SOKOLOV–TERNOV POLARISATION FROM A TWO-LEVEL MODEL

1. Result

Unpolarised electrons circulate in a uniform magnetic field B. Photon emission with spin flip polarises them antiparallel to B:

P(t) = P₀ (1 − e^(−t/τ)),  P₀ = 8/(5√3) = 0.9238
1/τ = (5√3/8) r_e ħ γ⁵/(m ρ³)

Here r_e = αħ/(mc) is the classical electron radius, ρ the bending radius, γ = E/(mc²).

Plan: two spin levels and two flip rates give the exponential law. A photon sum along the orbit gives the two rates.

2. Premises and conventions

• Electron charge −e, with e > 0, and g = 2.
• Prescribed circular orbit, angular velocity ω₀ = c/ρ. Photon recoil is dropped.
• Leading order in 1/γ. Photon emission to first order in perturbation theory.
• Initial photon state: vacuum.
• ŷ points along the angular velocity vector of the orbit. For electrons this is the direction of B.
• ↑ and ↓ are spin along +ŷ and −ŷ.
• P = N↓ − N↑, with N↑ + N↓ = 1. Positive P means antiparallel to B.
• Sections 4–6 use ħ = c = ε₀ = 1, so e² = 4πα. SI units return in section 7.

3. The two-level model, solved

Let W_d be the rate of ↑→↓ and W_u the rate of ↓→↑.

dN↑/dt = −W_d N↑ + W_u N↓
dN↓/dt = +W_d N↑ − W_u N↓

Insert N↑ = (1 − P)/2 and N↓ = (1 + P)/2:

dP/dt = (W_d − W_u) − (W_d + W_u) P

Solution for any starting value P(0):

P(t) = P₀ + [P(0) − P₀] e^(−t/τ)
1/τ = W_d + W_u
P₀ = (W_d − W_u)/(W_d + W_u)

P(0) = 0 gives the law of section 1. What remains is to find W_d and W_u.

4. Flip amplitude

Spin Hamiltonian: H = ½ σ·Ω. The Thomas–BMT equation at g = 2, for charge q, gives

Ω = −(q/m) [B/γ − β×E/(γ+1)]

Static field. With E = 0, Ω = −qB/(mγ). The velocity rotates at the same angular velocity. Spin components along the co-moving axes are therefore constant, and ↑, ↓ are degenerate in that frame.

Photon field. For a photon of direction n and polarisation ε, B = n×E, so

Ω = −(q/(mγ)) d×E,  d = n − β γ/(γ+1)

Axes. Compare two times t₁ and t₂, with T = t₁ − t₂. Let e be the velocity direction at the midpoint and x̂ the direction towards the orbit centre. Then e × x̂ = ŷ.

• Photon direction: n ≈ e + θ, with θ = (θ_x, θ_y) of order 1/γ.
• Velocity angles along x̂: +ω₀T/2 at t₁ and −ω₀T/2 at t₂.
• Transverse part of d: δ = θ − (velocity angle).
• Part of d along e: 1/γ to leading order, since γ/(γ+1) = 1 − 1/(γ+1).

Components of u = d×ε to leading order:

u_e = δ_x ε_y − δ_y ε_x,  u_x = −ε_y/γ,  u_y = ε_x/γ

The triple (e, x̂, ŷ) is right-handed, so σ_e, σ_x, σ_y act as the first, second and third Pauli matrices. Hence ⟨↓|σ·u|↑⟩ = u_e + i u_x:

• ε along x̂: −δ_y
• ε along ŷ: δ_x − i/γ

Multiply the amplitude at t₂ by the conjugate amplitude at t₁ and sum over ε. With scaled variables s = γθ and z = γω₀T:

γ²K = s_y² + (s_x − z/2 + i)(s_x + z/2 − i)
  = 1 + s² − z²/4 + iz

For ↓→↑ the matrix element is u_e − i u_x. The last term becomes −iz. This sign is the source of the polarisation.

Why populations suffice. Spin-conserving emission has amplitudes from u_y and from the charge current, the latter proportional to δ·ε. Their products with the flip amplitude, summed over ε, are odd in θ_y. They vanish on integration over θ_y. Populations therefore do not couple to spin coherences, and the two rate equations close.

5. Photon sum

The chord between the two orbit points has length vT sin(ω₀T/2)/(ω₀T/2) and lies along e. The phase between emission at t₂ and at t₁ is thus

Φ = ωT [1 − v cos θ · sin(ω₀T/2)/(ω₀T/2)]
  ≈ ωA,  A = z (1 + s² + z²/12)/(2γ³ω₀)

A mode in volume V has squared field amplitude ½ ω/V. The rate per unit time is

W = (e²/(4m²γ²)) ∫dT ∫ d³k/(2π)³ (ω/2) K e^(−iωA)

Steps:

a) d³k = ω² dω d²θ. The replacement T → T − i0 makes the frequency integral converge:
∫₀^∞ ω³ e^(−iωA) dω = 6/A⁴

b) dT = dz/(γω₀). With w = s², d²θ = π dw/γ² after the azimuthal integral.

c) Collect the factors:

W = (6α/π)(γ⁵ω₀³/m²) I
I = ∫ dz z⁻⁴ ∫₀^∞ dw (1 + w − z²/4 ± iz)/(1 + w + z²/12)⁴

Upper sign: ↑→↓. Lower sign: ↓→↑.

d) Put D = 1 + z²/12 and write 1 + w = (D + w) − z²/12. The w-integral is

1/(2D²) + (−z²/3 ± iz)/(3D³) = (1/2 − 5z²/72 ± iz/3)/D³

6. Contour integral

The z-contour passes below z = 0. Define

J_n = ∫ dz z⁻ⁿ (1 + z²/12)⁻³

Close it in the lower half-plane, clockwise around the third-order pole at z = −i√12. Put z = −i√12 y. The residue in y at y = 1 is

−½ d²/dy² [y⁻ⁿ(1 + y)⁻³] at y = 1  =  −(n+1)(n+3)/16

Multiplication by −2πi and by the scale factor gives

J_n = (πi/8)(n+1)(n+3)(−i√12)^(1−n)

The three needed values:

J₄ = 35√3 π/576
J₃ = −iπ/4
J₂ = −5√3 π/16

Therefore

I = J₄/2 − 5J₂/72 ± iJ₃/3 = 5√3 π/96 ± π/12

and the rates are

W_d = (αγ⁵ω₀³/m²)(5√3/16 + 1/2)
W_u = (αγ⁵ω₀³/m²)(5√3/16 − 1/2)

The even part of the integrand fixes the sum of the rates. The odd part fixes their difference.

7. Back to the two levels

In SI units αγ⁵ω₀³/m² becomes r_e ħγ⁵/(mρ³). Then

1/τ = W_d + W_u = (5√3/8) r_e ħγ⁵/(mρ³)
P₀ = 1/(5√3/8) = 8/(5√3)

W_d > W_u, so the population collects in ↓. For electrons ↓ is antiparallel to B.

Positrons: q changes sign, so the orbit turns about −B. The rates depend on q². Spins again collect opposite to the angular velocity vector, that is, parallel to B.

8. Numbers: 3 GeV electrons, 1.4 T dipoles

Uniform field first, with ρ = E/(ecB) at leading order in 1/γ.

γ = 5871
ρ = 7.15 m
τ = 148 s
1/W_d = 154 s
1/W_u = 3890 s
W_d/W_u = 25.2

Two checks on the premises:

• The phase sets the frequency scale γ³ω₀. The photon energy there, divided by the electron energy, is ħγ³ω₀/E = 1.9 × 10⁻⁶.
• One emission takes a time of order 1/(γω₀). The flip probability in that time is W_d/(γω₀) = 2.6 × 10⁻¹⁴.

9. A ring with straight sections

Model ring: assumed circumference C = 300 m, equal dipoles bending in one sense, field-free straights. Dipole edges are dropped. In the straights both flip rates vanish and the populations stand still.

Dipoles fill the fraction

f = 2πρ/C = 0.150

of the circumference. After whole turns the time spent in dipoles is ft. The two-level solution holds with t replaced by ft:

P(t) = P₀ (1 − e^(−ft/τ)),  τ_ring = τ/f = 990 s

Polarisation of an initially unpolarised beam in this model ring:

t = 600 s: P = 0.420
t = 1800 s: P = 0.774
t = 3600 s: P = 0.899

10. Comparison with the general statement

Left: the two-level formulas of section 3, fed with rates from numerical integration of the z-integral along Im z = −1. This line lies between the poles at 0 and −i√12. Right: the general formulas of section 1.

P₀: 0.923760 | 0.923760
τ in s: 148.269 | 148.269

What the model keeps of the general case:

• P₀ contains neither γ nor ρ. Both flip rates carry the same factor γ⁵/ρ³, which cancels in the ratio.
• τ carries all dependence on the machine. With ρ ∝ E/B, the uniform-field rate scales as 1/τ ∝ E²B³.
• In a ring of fixed circumference f ∝ E/B, so 1/τ_ring ∝ E³B².
• A beam that starts with P(0) ≠ 0 tends to the same P₀ with the same τ.

The polarisation climbs faster at higher beam energy, but towards the same level P₀. The curves show P(t) for an initially unpolarised beam in the model ring of section 9 at three beam energies, with C = 300 m and B = 1.4 T held fixed.

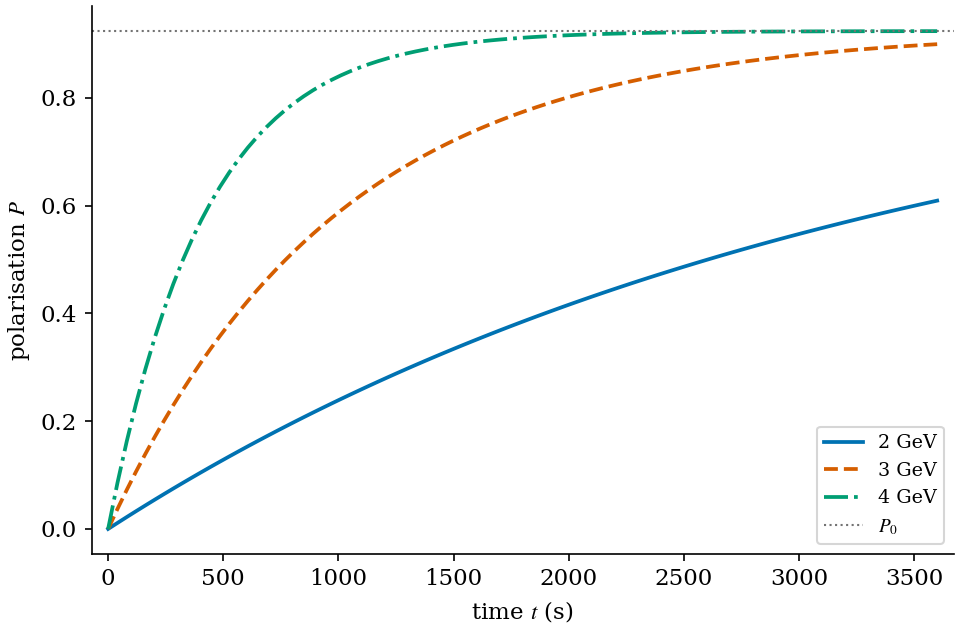

